# How two unrelated lattices exchange crystal momentum

A Bloch electron in one layer hops into a second layer with a different lattice. Which Bloch states can it reach, and with what amplitude? Five problems lead from a general pair of lattices to bilayer graphene twisted by 30°, a quasicrystal. Cover each solution until you have answered the question placed before it.

**Conventions.** Layer 1 has lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$, cell area $\Omega$ and orbitals at $\mathbf X=\mathbf R+\boldsymbol\tau_a$. Primes mark the same quantities of layer 2, whose orbitals sit at $\mathbf X'=\mathbf R'+\boldsymbol\tau'_b$. All vectors lie in the plane, and orbitals on different sites are orthonormal. In a sample of area $A$ with $N=A/\Omega$ and $N'=A/\Omega'$ cells, the Bloch states are

$$|\mathbf k,a\rangle=\frac{1}{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf X}|\mathbf X\rangle,\qquad |\mathbf k',b\rangle'=\frac{1}{\sqrt{N'}}\sum_{\mathbf R'}e^{i\mathbf k'\cdot\mathbf X'}|\mathbf X'\rangle .$$

The limit $A\to\infty$ is taken. The hopping is of two-centre form, $\langle\mathbf X'|H|\mathbf X\rangle=t(\mathbf X'-\mathbf X)$, with $t$ smooth and rapidly decaying, and

$$\tilde t(\mathbf q)=\int d^2r\,t(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}.$$

## Problem 1. The wave that arrives

Let $H$ act on a layer-1 wave $e^{i\mathbf k\cdot\mathbf X}$ on sublattice $a$. Find the amplitude $\psi(\mathbf X')$ that arrives at a point $\mathbf X'$ of the other layer, as a sum of plane waves.

*Predict first: which wave vectors can appear, given that the source knows about layer 1 alone?*

### Solution

The arriving amplitude is

$$\psi(\mathbf X')=\sum_{\mathbf R}t(\mathbf X'-\mathbf X)\,e^{i\mathbf k\cdot\mathbf X}=e^{i\mathbf k\cdot\mathbf X'}F(\mathbf X'),\qquad F(\mathbf X')=\sum_{\mathbf R}t(\mathbf X'-\mathbf X)\,e^{-i\mathbf k\cdot(\mathbf X'-\mathbf X)} .$$

Shifting $\mathbf X'$ by a layer-1 lattice vector relabels the sum, so $F$ has the period of layer 1 and a Fourier series in $\mathbf G$. Its coefficients are

$$F_{\mathbf G}=\frac1\Omega\int_{\rm cell}d^2X'\,F(\mathbf X')\,e^{-i\mathbf G\cdot\mathbf X'} .$$

Substitute $\mathbf r=\mathbf X'-\mathbf R-\boldsymbol\tau_a$. The cell integral and the sum over $\mathbf R$ join into an integral over the whole plane, and $e^{-i\mathbf G\cdot\mathbf R}=1$. What remains is

$$F_{\mathbf G}=\frac{1}{\Omega}\,\tilde t(\mathbf k+\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_a}.$$

Therefore

$$\psi(\mathbf X')=\frac1\Omega\sum_{\mathbf G}\tilde t(\mathbf k+\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_a}\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf X'} .\tag{1}$$

The wave vectors are $\mathbf k+\mathbf G$. Layer 2 has not yet entered.

## Problem 2. The generalised umklapp condition

Sample (1) on the sites of layer 2 and find $\langle\mathbf k',b|'H|\mathbf k,a\rangle$.

*Predict first: layer 2 sees the arriving wave on its own sites alone. What ambiguity does that leave in the wave vector?*

### Solution

On the sites $\mathbf R'+\boldsymbol\tau'_b$, wave vectors that differ by a $\mathbf G'$ describe the same Bloch state up to a phase. If $\mathbf q=\mathbf k'+\mathbf G'$, then $e^{i\mathbf G'\cdot\mathbf R'}=1$ gives

$$|\mathbf q,b\rangle'=e^{i\mathbf G'\cdot\boldsymbol\tau'_b}\,|\mathbf k',b\rangle' .\tag{2}$$

If $\mathbf q-\mathbf k'$ is no reciprocal vector of layer 2, the overlap of $|\mathbf q,b\rangle'$ with $|\mathbf k',b\rangle'$ tends to zero as $A\to\infty$.

Now collect the normalisation. The source carries $N^{-1/2}$, and writing the result in normalised layer-2 states supplies $N'^{1/2}$. Since $\sqrt{N'/N}=\sqrt{\Omega/\Omega'}$, the prefactor $1/\Omega$ becomes $1/\sqrt{\Omega\Omega'}$. The layer-2 part of $H|\mathbf k,a\rangle$ is

$$\frac{1}{\sqrt{\Omega\Omega'}}\sum_{\mathbf G,b}\tilde t(\mathbf k+\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_a}\,|\mathbf k+\mathbf G,b\rangle' ,\tag{3}$$

and projection with (2) gives

$$\boxed{\langle\mathbf k',b|'H|\mathbf k,a\rangle=\frac{1}{\sqrt{\Omega\Omega'}}\sum_{\mathbf G,\mathbf G'}\tilde t(\mathbf k+\mathbf G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_a+i\mathbf G'\cdot\boldsymbol\tau'_b}\;\delta_{\mathbf k+\mathbf G,\,\mathbf k'+\mathbf G'}}\tag{4}$$

Two states couple when their wave vectors agree after each has been shifted by a reciprocal vector *of its own layer*. The strength is set by the common extended wave vector $\mathbf q=\mathbf k+\mathbf G$. No commensurability was assumed.

## Problem 3. Three transfers near a Dirac point

Both layers are now honeycomb lattices with lattice constant $a$, and layer 2 is layer 1 rotated by $\theta$ about a common hexagon centre, which is the origin. Take $t$ isotropic, so that $\tilde t$ depends on $q=|\mathbf q|$. For layer 1 use

$$\mathbf a_1=a(1,0),\quad \mathbf g_1=\sqrt3K\left(\tfrac{\sqrt3}{2},\tfrac12\right),\quad \mathbf g_2=\sqrt3K(0,1),\quad \mathbf K=K(1,0),\quad K=\frac{4\pi}{3a},$$

where $\mathbf g_1,\mathbf g_2$ generate the reciprocal lattice, and $\boldsymbol\tau_A=-\boldsymbol\tau_B=(a/\sqrt3)(0,1)$. Find the dominant couplings at $\mathbf k=\mathbf K+\mathbf p$ for small $p$.

*Predict first: how many of the wave vectors $\mathbf K+\mathbf G$ share the smallest length?*

### Solution

With $\mathbf G=m\mathbf g_1+n\mathbf g_2$,

$$|\mathbf K+\mathbf G|^2=K^2\left[1+3(m^2+mn+n^2+m)\right].$$

The round bracket is an integer, and it cannot be negative because the left side is not. It vanishes when $n^2+mn+m^2+m=0$. Real $n$ requires $-3m^2-4m\ge0$, hence $m=0$ or $m=-1$, and the solutions are

$$\mathbf G_0=0,\qquad \mathbf G_1=\mathbf g_2-\mathbf g_1,\qquad \mathbf G_2=-\mathbf g_1 .$$

So there are three vectors $\mathbf K_j=\mathbf K+\mathbf G_j$ of length $K$, at angles $0$, $2\pi/3$ and $4\pi/3$. The next possible length is twice as large.

Let $\mathcal R_\theta$ rotate by $\theta$. In layer 2 the corners $\mathcal R_\theta\mathbf K_j$ are equivalent to one another. Choose $\mathbf G'_j=\mathcal R_\theta\mathbf G_j$ and measure the final wave vector from the layer-2 Dirac point, $\mathbf k'=\mathcal R_\theta\mathbf K+\mathbf p'$. Then (4) demands

$$\mathbf p'=\mathbf p+\mathbf K_j-\mathcal R_\theta\mathbf K_j,\qquad |\mathbf K_j-\mathcal R_\theta\mathbf K_j|=2|\mathbf K|\sin\frac\theta2\equiv k_\theta .\tag{5}$$

To leading order in $p$ each transfer has the amplitude

$$w=\frac{\tilde t(K)}{\Omega},\qquad \Omega=\frac{\sqrt3}{2}a^2,\tag{6}$$

multiplied by the phase $e^{i\mathbf G_j\cdot(\boldsymbol\tau_b-\boldsymbol\tau_a)}$, because $\mathbf G'_j\cdot\boldsymbol\tau'_b=\mathbf G_j\cdot\boldsymbol\tau_b$.

**Numbers for a model bilayer.** Take the Gaussian hopping $t(r)=t_0e^{-r^2/2\sigma^2}$, whose transform is

$$\tilde t(q)=2\pi\sigma^2t_0\,e^{-q^2\sigma^2/2}.$$

The assumed parameters are $a=$ 0.25 nm, $\sigma=$ 0.1 nm and $t_0=$ 0.4 eV. They give $K=$ 16.8 nm⁻¹ and $w=$ 0.114 eV. On the second shell the amplitude is smaller by the factor $e^{-\frac32\sigma^2K^2}=$ 0.0148. From here on the model keeps the first shell.

## Problem 4. Where the waves land in the quasicrystal

Set $\theta=\pi/6$. Show that the two layers share no reciprocal vector except zero, and locate the layer-2 states reached from $\mathbf K$.

*Predict first: does a layer-1 Dirac point land on a layer-2 Dirac point?*

### Solution

Rotation by $\pi/6$ gives

$$\mathbf g'_1=\frac{\mathbf g_1+\mathbf g_2}{\sqrt3},\qquad \mathbf g'_2=\frac{2\mathbf g_2-\mathbf g_1}{\sqrt3},$$

so that

$$m\mathbf g'_1+n\mathbf g'_2=\frac{(m-n)\,\mathbf g_1+(m+2n)\,\mathbf g_2}{\sqrt3}.$$

For this to be a layer-1 reciprocal vector, both coefficients must be integers. Since $\sqrt3$ is irrational, that forces $m-n=0$ and $m+2n=0$, hence $m=n=0$.

Two consequences follow from (4):

- For given $\mathbf k$ and $\mathbf k'$, at most one pair $(\mathbf G,\mathbf G')$ contributes. Subtracting the conditions for two pairs would produce a common reciprocal vector, which must be zero.
- The three waves $\mathbf K_0,\mathbf K_1,\mathbf K_2$ differ by nonzero layer-1 reciprocal vectors. These are not reciprocal vectors of layer 2, so the waves are three distinct Bloch momenta there.

The corners of the layer-2 zone lie at angles $\pi/6,\pi/2,\dots$, so $\mathbf K_0$ points midway between two of them. By (5) its distance from either is

$$k_\theta=K\sqrt{2-2\cos\frac\pi6}=K\sqrt{2-\sqrt3},$$

which is 0.518 $K$, or 8.67 nm⁻¹ in the model. The two corners are a distance $K$ apart, less than the shortest reciprocal vector $\sqrt3K$, so they belong to different valleys. The wave arrives equally far from both.

To fold it back, subtract the layer-2 reciprocal vector $\sqrt3K(1,0)$:

$$\mathbf k'_0=-(\sqrt3-1)\,K\,(1,0).$$

Its length, 0.732 $K$, is below the distance $\sqrt3K/2$ to the midpoint of the zone edge, so $\mathbf k'_0$ lies inside the first zone. The other two landing points follow by rotation through $2\pi/3$ and $4\pi/3$. None of the three is a Dirac point.

## Problem 5. What happens to the Dirac point

Within each layer let nearest neighbours hop with amplitude $-\gamma_0$, where $\gamma_0=$ 3 eV is assumed, and set the on-site energies to zero. Keep eight states: the layer-1 pair at $\mathbf K$ and the three layer-2 pairs at $\mathbf K_j$. Find the levels that grow out of the layer-1 Dirac point.

*Predict first: three couplings act on a degenerate pair. Do they split it?*

### Solution

**The layer-2 blocks.** By (2) we may use the unfolded labels $\mathbf K_j$, which remove the phases with $\mathbf G'$. The layer-2 bonds from $A$ to $B$ have length $a/\sqrt3$ and angles $0,2\pi/3,4\pi/3$, so each $\mathbf K_j$ is parallel to one bond. All three blocks are therefore equal:

$$h=-\gamma_0\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad f=e^{i\kappa}+2e^{-i\kappa/2},\qquad \kappa=\frac{Ka}{\sqrt3}=\frac{4\pi}{3\sqrt3}.$$

From this,

$$|f|^2=5+4\cos\frac{2\pi}{\sqrt3},\qquad \mathrm{Re}f=\cos\kappa+2\cos\frac\kappa2 .$$

The uncoupled layer-2 energies are $\pm\gamma_0|f|=\pm$3.63 eV, while the layer-1 pair starts at zero.

**The couplings.** Equation (3) gives $T_j=w\,u\,v_j^\dagger$ with $u=(1,1)^T$ and $v_j=(e^{i\mathbf G_j\cdot\boldsymbol\tau_A},e^{i\mathbf G_j\cdot\boldsymbol\tau_B})^T$. With $\omega=e^{2\pi i/3}$,

$$v_0=\begin{pmatrix}1\\1\end{pmatrix},\quad v_1=\begin{pmatrix}\omega\\ \omega^*\end{pmatrix},\quad v_2=\begin{pmatrix}\omega^*\\ \omega\end{pmatrix},\qquad \sum_jv_jv_j^\dagger=3\begin{pmatrix}1&0\\0&1\end{pmatrix},$$

because the off-diagonal sum is $1+\omega+\omega^*=0$.

**Elimination.** Let $c$ hold the two layer-1 amplitudes. For $E\neq\pm\gamma_0|f|$, removing the layer-2 amplitudes leaves

$$E\,c=\sum_jT_j^\dagger(E-h)^{-1}T_j\,c=3w^2\,u^\dagger(E-h)^{-1}u\;c .$$

The right side is a number times $c$, so every level of this type is a doublet: the couplings shift the pair without splitting it. Since $h^2=\gamma_0^2|f|^2$,

$$u^\dagger(E-h)^{-1}u=\frac{2E-2\gamma_0\mathrm{Re}f}{E^2-\gamma_0^2|f|^2},$$

and the levels obey

$$E^3-\left(\gamma_0^2|f|^2+6w^2\right)E+6w^2\gamma_0\,\mathrm{Re}f=0 .\tag{7}$$

Three doublets account for six levels. The other two have $c=0$ and stay at $\pm\gamma_0|f|$: the combination of equal weights on the three $\mathbf K_j$ satisfies $\sum_jv_j=0$ and cannot hop to layer 1.

**The Dirac doublet.** Dropping $E^3$ and the term $6w^2E$ from (7) gives

$$E_D\simeq\frac{6w^2\,\mathrm{Re}f}{\gamma_0|f|^2}.\tag{8}$$

For the assumed parameters $\mathrm{Re}f=$ −0.0422, the cubic gives $E_D=$ −0.746 meV and (8) gives −0.750 meV.

How far does the approximation (8) hold as the coupling between the layers grows? The plot shows the Dirac doublet from (7) and from (8) against $w$, with $\gamma_0=$ 3 eV held fixed and the model's value of $w$ marked by the vertical line. The two curves nearly coincide at that line, while at larger $w$ (8) increasingly overstates the downward shift.

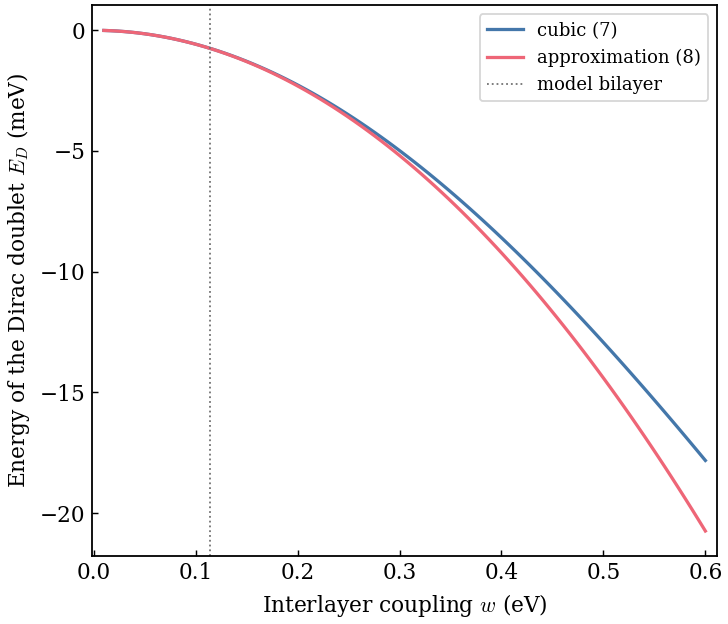

In this eight-state model the Dirac point of the quasicrystalline bilayer thus keeps its twofold degeneracy and moves slightly down in energy. The degeneracy survives because $\sum_jv_jv_j^\dagger$ is a multiple of the identity. By (8) the shift has the sign of $\mathrm{Re}f$, which is negative.